# How does the ring sum cancel the $T^2\ln T$ exchange term in the electron gas?

First-order exchange adds a term $T^2\ln T$ to the grand potential of the degenerate electron gas, which would make $C/T$ diverge as $T\to0$. How does the Montroll–Ward ring sum remove this term, and how does Gell-Mann's specific heat follow, including the constant beside $\ln r_s$? How large is the correction for the electrons in carbon compressed to 10⁴ g/cm³?

## Answer

Exchange and rings combine into a single logarithm in which the interaction is screened. The screening wave number then replaces the thermal cutoff that causes the anomaly. The constant comes from the temperature dependence of the occupation numbers and of the chemical potential.

### 1. Premises and notation

Set $\hbar=k_B=1$, take extensive quantities per unit volume, and write $\int_k=\int d^3k/(2\pi)^3$.

**Premise 1.** The electrons are nonrelativistic and unpolarized, with $\varepsilon_k=k^2/2m$. They interact through $v(q)=4\pi e^2/q^2$ (Gaussian units) in a rigid uniform background that cancels the Hartree term.

**Premise 2.** The grand potential is the free part $\Omega_0$ plus $\Omega_1=\Omega_x+\Omega_{\rm ring}$, the exchange term and the Montroll–Ward ring sum:

$$\Omega_x=-\int_q v(q)\int_k f_kf_{k+q},\qquad \Omega_{\rm ring}=\frac T2\sum_l\int_q\big[\ln(1+v\Pi)-v\Pi\big].\tag{1}$$

Here $f_k$ is the free Fermi function at chemical potential $\mu$, and $\Pi=-\chi_0$ is minus the free density response at the frequencies $\omega_l=2\pi lT$, with $l$ any integer:

$$\Pi(q,i\omega_l)=2\int_k\frac{(f_k-f_{k+q})\,\Delta}{\Delta^2+\omega_l^2},\qquad \Delta=\varepsilon_{k+q}-\varepsilon_k.\tag{2}$$

The numerator is non-negative, so $\Pi$ is positive and decreases with $|\omega_l|$.

Define, as functions of $\mu$,

$$k_F=\sqrt{2m\mu},\quad v_F=\frac{k_F}{m},\quad N=\frac{mk_F}{\pi^2},\quad \lambda=\frac{e^2}{\pi v_F},\quad K=\frac{\pi^2}{6}NT^2.$$

$N$ is the density of states for both spins and $\lambda$ is the coupling constant. The products $\lambda N=e^2m^2/\pi^3$ and $\lambda K=e^2m^2T^2/6\pi$ do not depend on $\mu$. The screening wave number and the plasma frequency are given by

$$k_s^2=4\pi e^2N=4\lambda k_F^2,\qquad \omega_p=\frac{v_Fk_s}{\sqrt3}=4\mu\sqrt{\lambda/3}.$$

**Premise 3.** The gas is dense and cold: $\lambda\ll1$ and $T\ll\omega_p$, hence $T\ll\mu$. We keep the orders $\lambda\ln\lambda$ and $\lambda$ in the specific heat.

For a quantity $X$ linear in $f$, the Sommerfeld expansion reads

$$X(T,\mu)=X(0,\mu)+\frac{\pi^2T^2}{6}\,\partial_\mu^2X(0,\mu)+\dots\tag{3}$$

Since $\partial_\mu^2\Omega_0=-N$ at $T=0$, the thermal part of $\Omega_0$ is $-K$. This gives the free specific heat $C_0=\pi^2NT/3$.

### 2. The exchange anomaly

Integrating over the angles in $\Omega_x$ gives

$$\Omega_x=-\frac{e^2}{2\pi^3}\int_0^\infty\!dk\int_0^\infty\!dk'\,kk'\ln\left|\frac{k+k'}{k-k'}\right|f_kf_{k'}.$$

Differentiate with respect to $\mu$. The two Fermi functions contribute equally, and $\partial_\mu f_k=-(m/k)\,\partial_kf_k$. An integration by parts in $k$, whose boundary terms vanish, leaves the principal-value kernel $2k'^2/(k'^2-k^2)$. Its part symmetric in $k$ and $k'$ equals 1, so

$$\partial_\mu\Omega_x=-\frac{e^2m}{\pi^3}\left(\int_0^\infty f_k\,dk\right)^2.$$

By (3), the integral is $k_F\,[1-\pi^2T^2/24\mu^2+\dots]$. Therefore

$$\partial_\mu\Omega_x=-2\lambda N\mu+\frac{\lambda K}{\mu}+\dots$$

Rescaling both momenta by $\sqrt{mT}$ shows that $\Omega_x/T^2$ depends on $\mu$ and $T$ through the ratio $\mu/T$. Integration over $\mu$ thus gives

$$\Omega_x=-\lambda N\mu^2+\lambda K\left[\ln\frac{\mu}{T}+c_x\right]+\dots,\tag{4}$$

where $c_x$ is a pure number that will not enter the result. Two temperature derivatives give $C/C_0=1-\lambda\ln(\mu/T)+O(\lambda)$ for exchange alone. This diverges as $T\to0$ and is the anomaly.

### 3. Exchange and rings as one expression

Sum (2) over frequencies using

$$T\sum_l\frac{\Delta}{\Delta^2+\omega_l^2}=\frac12\coth\frac{\Delta}{2T},\qquad (f_k-f_{k+q})\coth\frac{\Delta}{2T}=f_k+f_{k+q}-2f_kf_{k+q}.$$

With the free density $n_0=2\int_kf_k$, the result is $T\sum_l\Pi=n_0-2\int_kf_kf_{k+q}$. Hence

$$\Omega_x=\frac12\int_q v\Big[T\sum_l\Pi-n_0\Big].\tag{5}$$

The first term in (5) is the one subtracted in the ring sum (1). At any temperature, therefore,

$$\Omega_1=\frac12\int_q\Big[T\sum_l\ln(1+v\Pi)-v\,n_0\Big].\tag{6}$$

Temperature enters (6) through the spacing of the frequencies and through the Fermi functions in $\Pi$ and $n_0$. Each effect starts at order $T^2$, as the next two sections show. To that order they add, and each can be computed with the other switched off.

### 4. The spacing of the frequencies

At $T=0$ the integral (2) is the Lindhard function. With $x=q/2k_F$ and $u=|\omega|/v_Fq$,

$$\frac{\Pi}{N}=\frac12+\frac{1-x^2+u^2}{8x}\ln\frac{(1+x)^2+u^2}{(1-x)^2+u^2}-\frac u2\left[\arctan\frac{1+x}{u}+\arctan\frac{1-x}{u}\right].\tag{7}$$

As $u\to0$, the arctangents add to $\pi$ for $x<1$ and cancel for $x>1$. For $q<2k_F$ there is consequently a cusp at zero frequency:

$$\Pi=NL(x)-\frac{\pi N}{2v_Fq}\,|\omega|+O(u^2),\tag{8}$$

$$L(x)=\frac12+\frac{1-x^2}{4x}\ln\frac{1+x}{1-x}=1-\sum_{j\ge1}\frac{x^{2j}}{4j^2-1}.$$

For a decaying function $g(|\omega|)$, the Euler–Maclaurin formula with step $2\pi T$ gives

$$T\sum_lg(|\omega_l|)-\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,g(|\omega|)=-\frac{\pi T^2}{3}\,g'(0^+)+O(T^4).\tag{9}$$

Take $g=\ln(1+v\Pi)$ and define the screened interaction $W(q,i\omega)=v/(1+v\Pi)$. By (8), the slope $g'(0^+)$ is $-\pi NW(q,0)/2v_Fq$ for $q<2k_F$, and it vanishes for larger $q$. The contribution to (6) is

$$\delta_1\Omega=\frac{NT^2}{24v_F}\int_0^{2k_F}q\,W(q,0)\,dq=\lambda K\int_0^1\frac{x\,dx}{x^2+\lambda L(x)}.\tag{10}$$

The series for $L$ shows that $0\le1-L\le x^2/2$ on this interval. Replacing $L$ by 1 thus changes the last integral by $O(\lambda\ln\lambda)$, and the integral becomes $\tfrac12\ln(1+1/\lambda)$. To the order kept,

$$\delta_1\Omega=\frac{\lambda K}{2}\ln\frac1\lambda.\tag{11}$$

**Why $T\ll\omega_p$ is needed.** At small $q$ the function $g$ varies on the frequency scale $v_Fq$, so (9) requires $q\gg T/v_F$. For smaller $q$, the monotonic decrease of $g$ bounds the left side of (9) by $Tg(0)$, which is about $T\ln(1+k_s^2/q^2)$. That region has a volume of order $(T/v_F)^3$ and contributes at most of order $(T^4/v_F^3)\ln(\omega_p/T)$. The next Euler–Maclaurin term, of order $T^4/(v_Fq)^3$ up to $q\sim k_s$ and smaller beyond, integrates to the same order.

Relative to $\lambda K$, these terms are of order $(T/\omega_p)^2\ln(\omega_p/T)$. The shell of width $T/v_F$ around $2k_F$, where the slope jumps, has a relative weight of order $T/\mu$. Premise 3 makes both small.

### 5. The occupation numbers

Now replace the frequency sum in (6) by an integral. Both $\Pi$ and $n_0$ are linear in $f$, so (3) applies to them. Because $\delta\ln(1+v\Pi)=W\,\delta\Pi$,

$$\delta_2\Omega=\frac{\pi^2T^2}{12}\int_q\left[\int\frac{d\omega}{2\pi}\,W\,\partial_\mu^2\Pi-v\,\partial_\mu^2n_0\right].$$

Write $W=v+(W-v)$. Since $v$ does not depend on $\mu$, comparison with (5) shows that the terms with $v$ equal $(\pi^2T^2/6)\,\partial_\mu^2\Omega_x(0,\mu)$. By (4), $\Omega_x(0,\mu)=-\lambda N\mu^2$, so these terms give

$$\delta_2\Omega=-2\lambda K.\tag{12}$$

The part with $W-v$ is of higher order. For $q\ll k_F$, (7) reduces to $\Pi=N[1-u\arctan(1/u)]$. Both $\Pi$ and $\mu^2\partial_\mu^2\Pi$ are then $N$ times bounded functions of $u$ that fall off as $u^{-2}$, and the frequency integral supplies a factor $v_Fq$. With $|W-v|\le\min(v,v^2\Pi)$, this part is at most of order

$$\frac{T^2}{\mu^2}\,Nv_F\left[\int_0^{k_s}q^3v\,dq+N\int_{k_s}^{k_F}q^3v^2\,dq\right]\sim K\lambda^2\ln\frac1\lambda.$$

The region $q\gtrsim k_F$ carries a factor $e^4$ with no small-$q$ denominator and adds $O(\lambda^2K)$.

The same estimate, with $|\ln(1+y)-y|\le\min(y,y^2/2)$ for $y=v\Pi$, shows that $\Omega_{\rm ring}(0,\mu)$ is of order $N\mu^2\lambda^2\ln(1/\lambda)$.

### 6. The cancellation

Adding (11) and (12) gives

$$\Omega_1(T,\mu)-\Omega_1(0,\mu)=\lambda K\left[\frac12\ln\frac1\lambda-2\right],\tag{13}$$

which contains no $\ln T$. Subtract the thermal part of (4) and use $\omega_p=4\mu\sqrt{\lambda/3}$ to isolate the rings:

$$\Omega_{\rm ring}(T,\mu)-\Omega_{\rm ring}(0,\mu)=-\lambda K\left[\ln\frac{\omega_p}{T}+c_x+2-\ln\frac{4}{\sqrt3}\right].\tag{14}$$

**For $T\ll\omega_p$ the ring sum contains $+(e^2m^2/6\pi)\,T^2\ln T$, and exchange contains the same term with the opposite sign.**

Equation (10) locates the origin of both logarithms. For exchange alone, $W$ is replaced by $v$, and the integral becomes $\int dq/q$, cut off at $q\sim T/v_F$. This reproduces the term $\lambda K\ln(\mu/T)$ of (4). For the rings, $W$ is replaced by $W-v$, which is close to $-v$ for $q\ll k_s$. The rings therefore remove the range $T/v_F\ll q\ll k_s$ from the exchange integral.

### 7. Fixed density and the specific heat

The specific heat at fixed density $n$ follows from the free energy $F=\Omega+\mu n$, which is stationary in $\mu$. Expanding about the free chemical potential $\mu_0(n,T)$ gives

$$F(n,T)=F_0(n,T)+\Omega_1(T,\mu_0)+\frac{(\partial_\mu\Omega_1)^2}{2\,\partial_\mu n_0}+\dots$$

By (13), the thermal part of the last term is $O(\lambda^2K)$, beyond the order kept. Applying (3) to $n_0$, with $\partial_\mu N=N/2\mu$, gives

$$\mu_0=E_F-\frac{\pi^2T^2}{12E_F},\qquad E_F=\frac{(3\pi^2n)^{2/3}}{2m}.$$

From here on, $k_F$, $N$, $\lambda$, $K$ and $\omega_p$ are evaluated at $\mu=E_F$. The shift of $\mu_0$ acts on the zero-temperature exchange term and produces a third contribution:

$$\delta_3\Omega=(-2\lambda NE_F)\left(-\frac{\pi^2T^2}{12E_F}\right)=+\lambda K.\tag{15}$$

Its action on $\Omega_{\rm ring}(0,\mu)$ is of order $K\lambda^2\ln(1/\lambda)$, by section 5. The thermal part of $F_0$ is $-K$, again by stationarity. Collecting this with (13) and (15),

$$F(n,T)-F(n,0)=-K\left[1+\frac\lambda2\ln\lambda+2\lambda-\lambda\right].$$

The bracket does not depend on $T$, so $C=-T\,\partial_T^2F$ is $C_0$ times the bracket. Define the effective mass by $C=m^*k_FT/3$, so that $C/C_0=m^*/m$.

Finally, let $r_s=(3/4\pi n)^{1/3}/a_0$, with the Bohr radius $a_0=1/me^2$. Then $k_Fa_0=1/(ar_s)$ with $a=(4/9\pi)^{1/3}$, and $\lambda=ar_s/\pi$. This gives Gell-Mann's result:

$$\boxed{\frac{C}{C_0}=\frac{m^*}{m}=1+\frac{ar_s}{2\pi}\left[\ln\frac{ar_s}{\pi}+2\right]}\tag{16}$$

It holds under Premises 1–3, with a remainder of order $r_s^2\ln r_s$ in the limit $T\to0$. With the coefficients evaluated,

$$\frac{C}{C_0}=1+0.083\,r_s\,(\ln r_s+0.203).$$

### 8. Electrons in compressed carbon

Take carbon at 10⁴ g/cm³ and 10⁵ K, with an atomic mass of 12 amu. As a model, assume that all 6 electrons of each atom belong to the gas and that the nuclei form the uniform background of Premise 1. With $\hbar$ and $k_B$ restored:

| Quantity | Value |
|---|---|
| $n$ | 3.01 × 10²⁷ cm⁻³ |
| $r_s$ | 0.0812 |
| $\lambda$ | 0.0135 |
| $E_F$ | 7.60 keV |
| $\hbar\omega_p$ | 2.04 keV |
| $k_BT/\hbar\omega_p$ | 0.00423 |

Both $\lambda$ and $k_BT/\hbar\omega_p$ are small, as Premise 3 requires. To display the cancellation, rewrite (16) as

$$\frac{C}{C_0}-1=-\lambda\ln\frac{E_F}{k_BT}+\lambda\ln\frac{\hbar\omega_p}{k_BT}+\lambda\left(1-\ln\frac4{\sqrt3}\right).$$

The exchange logarithm contributes -0.0913, the ring logarithm 0.0736 and the constant 0.0022. The temperature drops out of the sum, and

$$\frac{C}{C_0}=\frac{m^*}{m}=0.9845.$$

In this nonrelativistic model the Coulomb interaction lowers the electronic specific heat by 1.55 %, from $C_0=$ 232.5 J/(cm³ K) to $C=$ 228.9 J/(cm³ K).

The temperature runs from 1000 K to 1 × 10⁶ K in the plot, which shows the two logarithmic contributions to $C/C_0-1$ for carbon at the fixed density of 10⁴ g/cm³, with $k_BT\ll\hbar\omega_p$ throughout. As the gas cools, the exchange logarithm falls without bound and the ring logarithm rises at the same rate. Their sum, with the constant included, stays at -0.0155.

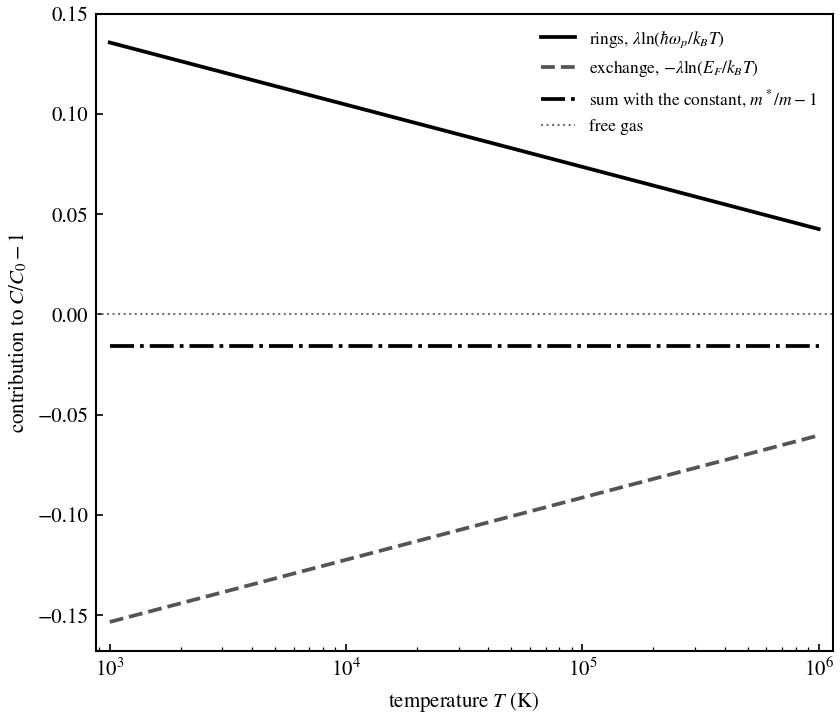

